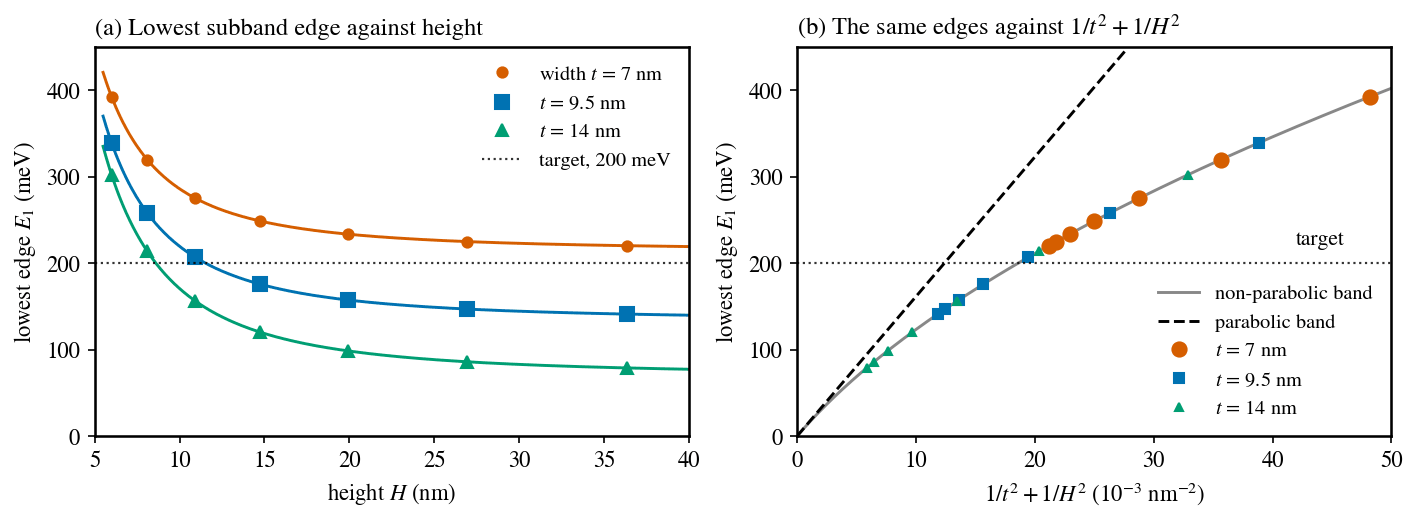

Suppose a nanosheet transistor needs its lowest subband edge $E_1$ at 200 meV above the bulk band edge. Which width $t$ and height $H$ should you choose? The curves are for a model rectangular channel with hard walls, a flat potential inside and an electron mass close to that of InAs.

An electron confined in both directions pays a kinetic energy proportional to $1/t^2 + 1/H^2$. The non-parabolic band turns this sum into a lower edge, but it acts only on the sum. That is why the three separate curves of panel (a) become one in panel (b). **A target energy therefore fixes one number, not two lengths.** Find it where the grey curve meets the dotted line, and call it $s$. Every suitable cross-section obeys

$$\frac{1}{t^2}+\frac{1}{H^2}=s .$$

A width of 7 nm contributes $1/49 = 20.4\times10^{-3}\ \text{nm}^{-2}$ by itself. Compare that with your $s$: the budget is already overspent, and no height can rescue the design. In panel (a), the orange curve accordingly levels off above the target.

The other two widths both work, so a second requirement can decide between them. Suppose height is the dimension your process controls less well. In panel (a), compare the markers on either side of the target line. The green curve drops by roughly 60 meV over 3 nm, about 20 meV per nanometre; the blue one drops by roughly 30 meV over 4 nm, about 8 meV per nanometre. Choose $t = 9.5$ nm, and read the height where the blue curve crosses the line.

The price is paid in width. Since the derivative of $1/t^2$ is $-2/t^3$, at the same $E_1$ a small width error shifts the edge $(14/9.5)^3 \approx 3.2$ times as much as in the 14 nm design. If width is the poorly controlled dimension, choose the green crossing instead: the less certain length should be the longer one.

Run time: the run behind this took 0.26 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
